# How the core-level satellite of a $d^9$ cluster responds to $Q$, $\Delta$ and $T$

**Question.** A model cluster for CuBr₂, one Cu²⁺ ion with its bromide ligands, gives a Cu core-level spectrum with a main line and a satellite. How do their separation $W$ and intensity ratio $r=I_\mathrm{sat}/I_\mathrm{main}$ change when we raise, one at a time, the core-hole attraction $Q$, the charge-transfer energy $\Delta$ or the hybridisation $T$?

## Model and spectrum

We keep two configurations, $|d^9\rangle$ and $|d^{10}\underline L\rangle$, where $\underline L$ is a ligand hole. The model has a single core level, no multiplets and no ligand bandwidth. The core hole lowers $d^{10}\underline L$ by $Q$ relative to $d^9$ and leaves $T$ unchanged. Apart from a constant, the Hamiltonians before and after photoemission are

$$H=\begin{pmatrix}0&T\\T&\Delta\end{pmatrix},\qquad H'=\begin{pmatrix}0&T\\T&\Delta-Q\end{pmatrix}.$$

We take $T>0$ and $0<\Delta<Q$. The level splittings are

$$W_0=\sqrt{\Delta^2+4T^2},\qquad W=\sqrt{(\Delta-Q)^2+4T^2}.$$

Define mixing angles, both between $0$ and $\pi/2$, by

$$\tan2\theta=\frac{2T}{\Delta},\qquad \tan2\theta'=\frac{2T}{\Delta-Q}.$$

On this branch $\theta<\pi/4<\theta'$. The cluster starts in the ground state of $H$, the vector $(\cos\theta,-\sin\theta)$. The lower eigenstate of $H'$, $(\cos\theta',-\sin\theta')$, gives the line at lower binding energy, which we call the main line. The upper one, $(\sin\theta',\cos\theta')$, gives the satellite. Because $Q>\Delta$, the main line is predominantly $d^{10}\underline L$, with weight $\sin^2\theta'>1/2$.

In the sudden approximation each intensity is proportional to the squared overlap of the initial valence state with the final one. With $\varphi=\theta'-\theta$ the overlaps are $\cos\varphi$ and $\sin\varphi$, so

$$r=\tan^2\varphi .$$

## Signs by reasoning

Since $0<\varphi<\pi/2$, the ratio $r$ grows when the two angles move apart.

**Raise $Q$.** By the Hellmann–Feynman theorem each final level falls at a rate equal to its $d^{10}\underline L$ weight. The main line falls faster, so $W$ **grows**. The initial state is unchanged while $\theta'$ increases, so $r$ **grows**.

**Raise $\Delta$.** The diagonal elements of $H'$ approach each other, so $W$ **shrinks**. Both angles decrease, at the rates $T/W_0^2$ for $\theta$ and $T/W^2$ for $\theta'$, so the angle with the smaller splitting turns faster. For $\Delta<Q/2$ we have $W_0<W$, so $\theta$ moves away from $\theta'$ and $r$ **grows**. For $\Delta>Q/2$ the order is reversed and $r$ **falls**.

**Raise $T$.** The final levels repel more strongly, so $W$ **grows**. Both angles move towards $\pi/4$ from opposite sides, so $r$ **falls**.

## Sizes by calculation

Differentiating $W$ gives

$$\frac{\partial W}{\partial Q}=-\frac{\partial W}{\partial\Delta}=\frac{Q-\Delta}{W},\qquad \frac{\partial W}{\partial T}=\frac{4T}{W}.$$

The definitions of the angles give

$$d\theta=\frac{\Delta\,dT-T\,d\Delta}{W_0^2},\qquad d\theta'=\frac{(\Delta-Q)\,dT-T\,(d\Delta-dQ)}{W^2},$$

and the subtraction formulas give

$$\sin2\varphi=\frac{2TQ}{W_0W},\qquad \cos2\varphi=\frac{4T^2-\Delta(Q-\Delta)}{W_0W}.$$

Inserting these in $d\ln r=4\,d\varphi/\sin2\varphi$ yields

$$\frac{\partial\ln r}{\partial Q}=\frac{2W_0}{QW},\qquad \frac{\partial\ln r}{\partial\Delta}=\frac{2(Q-2\Delta)}{W_0W},\qquad \frac{\partial\ln r}{\partial T}=-\frac{2\,[\Delta(Q-\Delta)+4T^2]}{TW_0W}.$$

These derivatives have the predicted signs. As a function of $\Delta$, the ratio peaks at $\Delta=Q/2$, where $r=(Q/4T)^2$. Replacing $\Delta$ by $Q-\Delta$ exchanges $W_0$ and $W$ and leaves $\cos2\varphi$, and hence $r$, unchanged.

We assume $\Delta$ = 2 eV, $T$ = 2.5 eV and $Q$ = 8 eV, so the numbers below belong to the model and are not data for CuBr₂. At this reference point $W$ = 7.81 eV and $r$ = 0.528. The $d^{10}\underline L$ weight is 0.314 in the ground state and 0.884 in the main line.

Each row of the table raises one parameter by 0.25 eV. The last row starts from the mirror point $\Delta$ = 6 eV, which has the same $r$ but $W$ = 5.39 eV. "Linear" means derivative times step, and "full" means the difference of the closed formulas.

| Raised | Change of $W$, linear (eV) | Change of $W$, full (eV) | Change of $\ln r$, linear | Change of $\ln r$, full |
|---|---|---|---|---|
| $Q$ | 0.192 | 0.194 | 0.043 | 0.042 |
| $\Delta$ | -0.192 | -0.190 | 0.048 | 0.045 |
| $T$ | 0.320 | 0.329 | -0.176 | -0.168 |
| $\Delta$, from the mirror point | -0.093 | -0.088 | -0.048 | -0.050 |

For equal steps, $T$ has the largest effect on both quantities. The same rise of $\Delta$ strengthens the satellite at the reference point and weakens it at the mirror point, because the two lie on opposite sides of the maximum $r$ = 0.640.

Each curve of $r$ against $\Delta$ is symmetric about its maximum at $\Delta=Q/2$, so the reference and mirror points lie at the same height on opposite slopes. One curve has $Q$ = 8 eV and $T$ = 2.5 eV, and the other two have either $Q$ or $T$ raised by 0.25 eV. Over the whole range, the larger $Q$ strengthens the satellite and the larger $T$ weakens it.

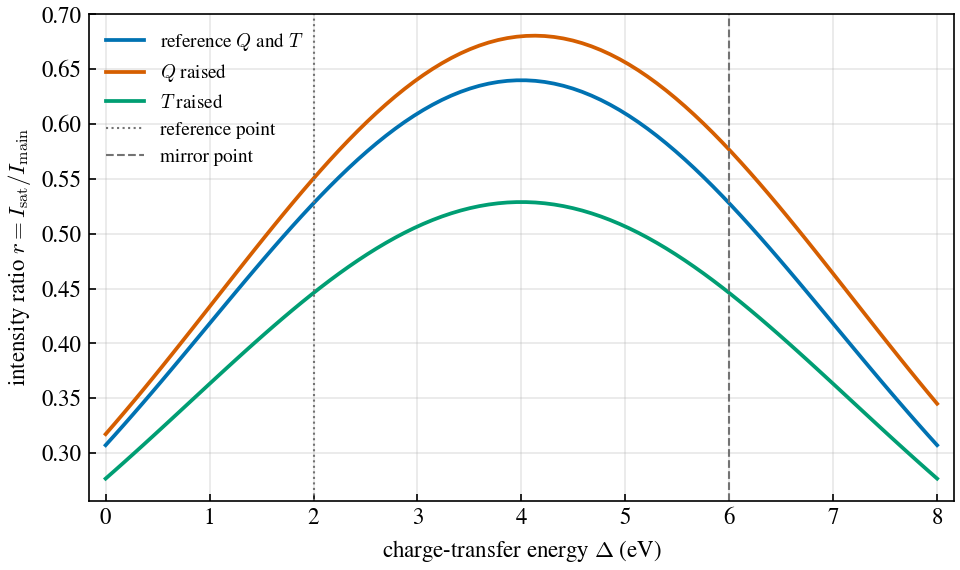

## Which parameter changed?

Suppose that a single parameter has changed slightly from the reference point. If $W$ and $r$ move in the same direction, that parameter is $Q$. If they move in opposite directions, it is $\Delta$ or $T$, and the ratios of the derivatives separate the two cases:

$$\left.\frac{d\ln r}{dW}\right|_{\Delta\text{ varied}}=-\frac{2(Q-2\Delta)}{W_0(Q-\Delta)},\qquad \left.\frac{d\ln r}{dW}\right|_{T\text{ varied}}=-\frac{\Delta(Q-\Delta)+4T^2}{2T^2W_0}.$$

These slopes are −0.248 eV⁻¹ and −0.550 eV⁻¹. For the same small decrease of the splitting, a weaker hybridisation therefore raises $\ln r$ by 2.22 times as much as a larger charge-transfer energy does.